\section*{Helmholtz relation between adsorbate dipoles and work-function change}

\subsection*{Statement}

A planar metal surface carries $n$ adsorbates per area. Their mean dipole along the surface normal is $\mu$, counted positive when the positive end points to vacuum. Relative to the clean surface, the work function $\Phi$ changes by
\begin{equation}
\Delta\Phi=-\frac{e\,n\,\mu}{\varepsilon_0},
\label{helmholtz}
\end{equation}
where $e>0$ is the elementary charge. The dipole $\mu$ is that of the whole charge difference between the covered and the clean surface, divided by the number of adsorbates. It therefore contains the adsorbate's own charge, the charge shifted in forming the bond, the rearrangement of the substrate and the mutual polarisation of the adsorbates at the coverage $n$.

When the layer is altered from $(n_1,\mu_1)$ to $(n_2,\mu_2)$, the response is
\begin{equation}
\delta=\Delta\Phi_2-\Delta\Phi_1=-\frac{e}{\varepsilon_0}\left(n_2\mu_2-n_1\mu_1\right).
\label{response}
\end{equation}
A dipole density $n\mu$ of $-1$ debye (D) per nm$^2$ raises the work function by 0.377 eV.

The premises are a laterally extended surface without net charge or external field, a metal thick enough to have an unperturbed interior, and a vacuum level taken where the lateral variation of the potential has decayed.

\subsection*{Question of response}

A gold contact with a (111) surface carries a fluorinated thiol monolayer. How do the sign and size of $\Delta\Phi$ respond when one property of the layer, or its temperature, is changed?

The layer is described by a model in which the normal dipole has two parts,
\begin{equation}
\mu=\mu_{\mathrm b}+\mu_{\mathrm m}\cos\theta .
\label{parts}
\end{equation}
Here $\mu_{\mathrm b}$ belongs to the bond and the substrate rearrangement, $\mu_{\mathrm m}$ is the molecular part along the axis from sulfur to the fluorinated tail, and $\theta$ is the angle between this axis and the outward normal. Both parts are values within the complete layer, so they already include its mutual polarisation. The assumed parameters are
\begin{equation}
\begin{gathered}
n_1=3\ \mathrm{nm^{-2}},\qquad \theta_1=20^\circ,\\
\mu_{\mathrm b}=0.4\ \mathrm{D},\qquad \mu_{\mathrm m}=-1.2\ \mathrm{D}.
\end{gathered}
\end{equation}
The negative $\mu_{\mathrm m}$ states that the negative end of the molecular part lies at the tail. Six separate changes start from this layer:
\begin{description}
\item[A] The coverage is halved, with $\mu$ held fixed.
\item[B] The coverage is halved, and the adsorbates repolarise.
\item[C] The tilt grows from $20^\circ$ to $50^\circ$.
\item[D] The molecular part is reversed, $\mu_{\mathrm m}\to-\mu_{\mathrm m}$.
\item[E] The bond part falls from 0.4 D to 0.2 D.
\item[F] The contact, free to expand, is heated from 293 K by 50 K, and every adsorbate keeps its place in the surface lattice.
\end{description}
Quantities not named in a change keep their starting values. In F, $\delta$ is the change of the layer's contribution $\Delta\Phi$; a temperature change of the clean surface's work function is a separate term.

\subsection*{Proof of the relation}

Let $z$ point from metal to vacuum, and let $\Delta\rho(z)$ be the charge density of the covered surface minus that of the clean one, averaged over planes parallel to the surface. It vanishes deep in the metal and far out in vacuum. Neutrality and the definition of $\mu$ read
\begin{equation}
\int_{-\infty}^{\infty}\Delta\rho\,dz=0,\qquad
\int_{-\infty}^{\infty}z\,\Delta\rho\,dz=n\mu .
\label{moments}
\end{equation}
Because the first integral is zero, the second does not depend on the origin of $z$.

The averaged potential difference $\Delta\phi$ obeys Poisson's equation, $\Delta\phi''=-\Delta\rho/\varepsilon_0$. With zero field in the interior, one integration gives
\begin{equation}
\Delta\phi'(z)=-\frac{Q(z)}{\varepsilon_0},\qquad
Q(z)=\int_{-\infty}^{z}\Delta\rho(z')\,dz' .
\end{equation}
The second integration is done by parts. The boundary term $zQ(z)$ vanishes on both sides, since $Q$ is zero outside the region of changed charge. Hence
\begin{equation}
\Delta\phi(\infty)-\Delta\phi(-\infty)
=-\frac{1}{\varepsilon_0}\int_{-\infty}^{\infty}Q\,dz
=\frac{1}{\varepsilon_0}\int_{-\infty}^{\infty}z\,\Delta\rho\,dz
=\frac{n\mu}{\varepsilon_0}.
\label{step}
\end{equation}

The work function is the energy of an electron at rest in vacuum minus the Fermi energy. Relative to the mean electrostatic energy in the interior, the Fermi energy is a bulk quantity $\zeta$, the same for both surfaces. With $\phi_{\mathrm v}$ and $\phi_{\mathrm i}$ for the potentials in vacuum and in the interior,
\begin{equation}
\Phi=-e(\phi_{\mathrm v}-\phi_{\mathrm i})-\zeta .
\end{equation}
Subtracting the clean from the covered surface removes $\zeta$, and equation \eqref{step} then gives equation \eqref{helmholtz}.

A second route confirms the factor. Let point dipoles form a uniform sheet of radius $b$. On its axis, at height $w$ above it, Coulomb superposition gives
\begin{equation}
\phi(w)=\frac{n\mu}{2\varepsilon_0}\int_0^b\frac{w\,r\,dr}{(r^2+w^2)^{3/2}}
=\frac{n\mu}{2\varepsilon_0}\left(1-\frac{w}{\sqrt{w^2+b^2}}\right).
\end{equation}
For $b\to\infty$ this becomes $n\mu/(2\varepsilon_0)$. Below the sheet the sign is opposite, so the step is again $n\mu/\varepsilon_0$.

\subsection*{Prediction by reasoning}

At the start the molecular part outweighs the bond part. The total dipole has its negative end outward, an electron leaving the metal must climb the resulting step, and $\Delta\Phi$ is positive.

\textbf{A.} Half as many equal dipoles produce half the step. The work function falls by $\Delta\Phi_1/2$.

\textbf{B.} The dipoles in a layer create a field that opposes them. Thinning the layer weakens this field, so each remaining dipole grows. The work function still falls, but by less than in A.

\textbf{C.} A larger tilt reduces the normal component of the molecular part and leaves the positive bond part as it was. The total becomes less negative, and the work function falls. The step loses a larger fraction than $\cos\theta$ does, because the bond part already cancels some of the molecular part.

\textbf{D.} Reversal makes the molecular part positive, so that it now supports the bond part. The work function drops below that of clean gold, and the new $|\Delta\Phi|$ exceeds the old one. The response itself contains twice the molecular contribution and is independent of $\mu_{\mathrm b}$.

\textbf{E.} A smaller positive bond part cancels less of the negative molecular part. The work function rises, in proportion to the reduction of $\mu_{\mathrm b}$ and independently of the tilt.

\textbf{F.} Expansion spreads the same adsorbates over a larger area. Both lateral directions expand, so to first order the fractional loss of $\Delta\Phi$ is twice the linear strain. The contribution falls.

\subsection*{Calculation}

Equation \eqref{parts} gives $\mu_1=-0.728$ D, and equation \eqref{helmholtz} gives $\Delta\Phi_1=0.822$ eV. With the compiled value of 5.33 eV for clean Au(111) (Patra, 2017), the model's covered surface has a work function of 6.15 eV.

\textbf{A.} With $n_2=n_1/2$, equation \eqref{response} yields
\begin{equation}
\delta_{\mathrm A}=-\tfrac12\,\Delta\Phi_1=-0.411\ \mathrm{eV}.
\end{equation}

\textbf{B.} Let the changed charge lie within a thickness $d$. The mean adsorption-induced field across it is minus the potential step divided by $d$. Each adsorbate is assumed to respond to this field with a fixed normal polarisability $\alpha$, starting from a dipole $\mu_0$ in zero mean field:
\begin{equation}
\mu=\mu_0-\alpha\frac{n\mu}{\varepsilon_0 d}
\quad\Longrightarrow\quad
\mu=\frac{\mu_0}{1+\chi},\qquad \chi=\frac{\alpha n}{\varepsilon_0 d}.
\label{depol}
\end{equation}
The factor $1+\chi$ is thus already contained in $\mu$; dividing equation \eqref{helmholtz} by it once more would count the polarisation twice. At half coverage $\chi$ is replaced by $\chi/2$, while $\mu_0$, $\alpha$ and $d$ stay fixed. Therefore
\begin{equation}
\frac{\Delta\Phi_{\mathrm B}}{\Delta\Phi_1}
=\frac12\,\frac{1+\chi}{1+\chi/2}=\frac{1+\chi}{2+\chi},
\qquad
\delta_{\mathrm B}=-\frac{\Delta\Phi_1}{2+\chi}.
\end{equation}
For an assumed $\chi=1$ in the complete layer, $\delta_{\mathrm B}=-0.274$ eV. The dipole per adsorbate has changed from −0.728 D to −0.970 D.

Changes A and B are extended in the figure to all coverages up to that of the complete layer, with $\mu$ fixed at $\mu_1$ for A and with $\chi=1$ in the complete layer for B; the tilt and the starting layer are the same. The two curves meet at zero and at complete coverage, but between these ends repolarisation keeps $\Delta\Phi$ above the straight line of fixed dipoles. At half coverage the values are 0.548 eV with repolarisation and 0.411 eV without it.

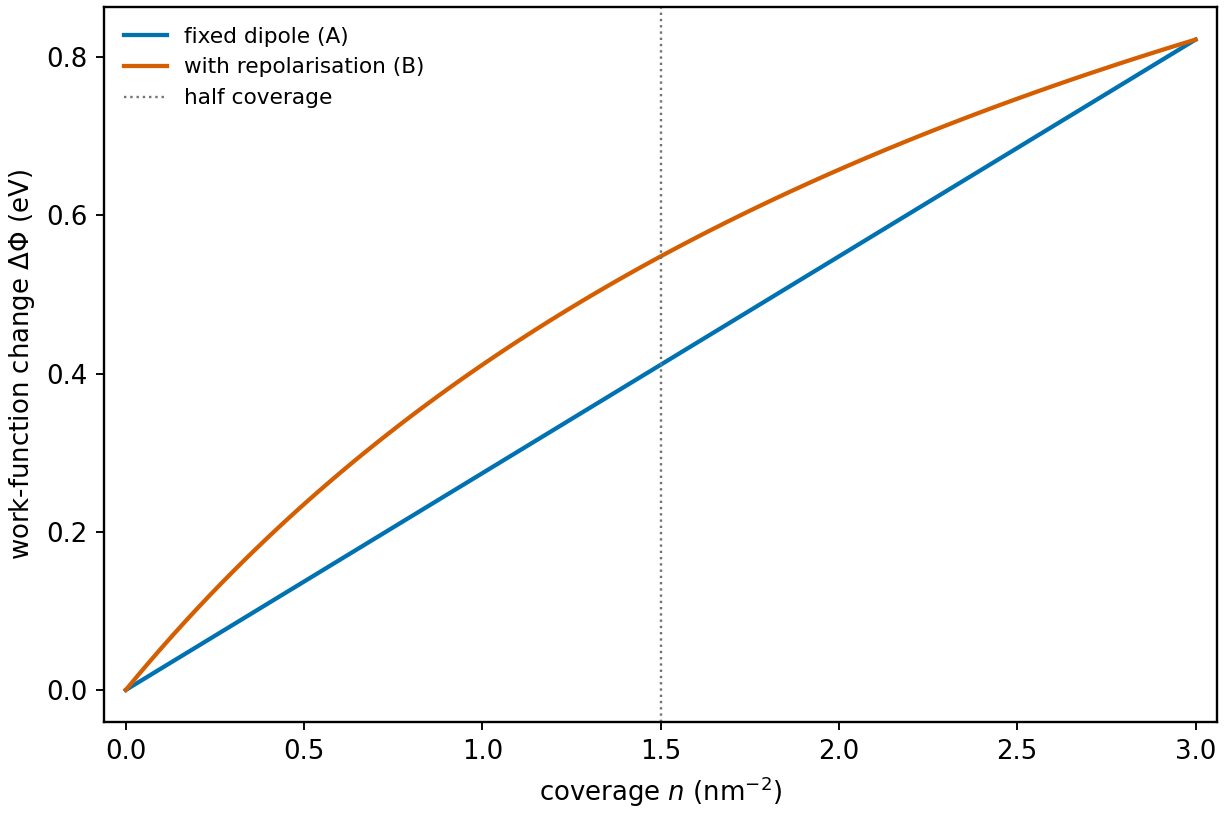

\textbf{C.} The bond part cancels in the difference:
\begin{equation}
\delta_{\mathrm C}=-\frac{e n_1\mu_{\mathrm m}}{\varepsilon_0}
\left(\cos\theta_2-\cos\theta_1\right)=-0.403\ \mathrm{eV}.
\end{equation}
Both $\mu_{\mathrm m}$ and the bracket are negative, which makes $\delta_{\mathrm C}$ negative. The total dipole vanishes at
\begin{equation}
\cos\theta_0=-\frac{\mu_{\mathrm b}}{\mu_{\mathrm m}},\qquad
\theta_0=70.5^\circ .
\end{equation}
The new tilt is below $\theta_0$, so $\Delta\Phi$ keeps its positive sign. 

\textbf{D.} Subtracting the two forms of equation \eqref{parts} gives
\begin{equation}
\delta_{\mathrm D}=\frac{2e n_1\mu_{\mathrm m}\cos\theta_1}{\varepsilon_0}
=-2.55\ \mathrm{eV}.
\end{equation}
The new work-function change is −1.73 eV. It is not the negative of $\Delta\Phi_1$, since the bond part was not reversed.

\textbf{E.} With $\mu_{\mathrm b}'$ for the new bond part,
\begin{equation}
\delta_{\mathrm E}=-\frac{e n_1}{\varepsilon_0}
\left(\mu_{\mathrm b}'-\mu_{\mathrm b}\right)=0.226\ \mathrm{eV}.
\end{equation}

\textbf{F.} The compiled linear expansion coefficient of gold is $\alpha_L=14.2$ ppm/K at 293 K (Kaye and Laby Online). It is held constant over the temperature step $\Delta T$. Since the gold expands freely, each lateral length grows by the factor $1+\alpha_L\Delta T$, and therefore
\begin{equation}
n_2=\frac{n_1}{(1+\alpha_L\Delta T)^2},\qquad
\delta_{\mathrm F}=\Delta\Phi_1\left[\frac{1}{(1+\alpha_L\Delta T)^2}-1\right]
=-1.17\ \mathrm{meV}.
\end{equation}
To first order the bracket is $-2\alpha_L\Delta T$, a loss of 0.142 percent.

\subsection*{Results}

\begin{center}
\begin{tabular}{llrr}
\hline
Change & Quantity altered & $\Delta\Phi$ (eV) & $\delta$ (meV)\\
\hline
Start & none & $0.822$ & $0$\\
A & $n$, with fixed $\mu$ & $0.411$ & $-411.2$\\
B & $n$, with repolarisation & $0.548$ & $-274.1$\\
C & $\theta$ & $0.420$ & $-402.7$\\
D & sign of $\mu_{\mathrm m}$ & $-1.727$ & $-2548.9$\\
E & $\mu_{\mathrm b}$ & $1.048$ & $226.0$\\
F & temperature & $0.821$ & $-1.2$\\
\hline
\end{tabular}
\end{center}

The values of $\Delta\Phi$ and $\delta$ belong to the model, since they rest on its assumed coverage and dipoles. Changes A and B have the same final coverage but different final dipoles. A coverage by itself therefore fixes $\Delta\Phi$ only together with the dipole at that coverage.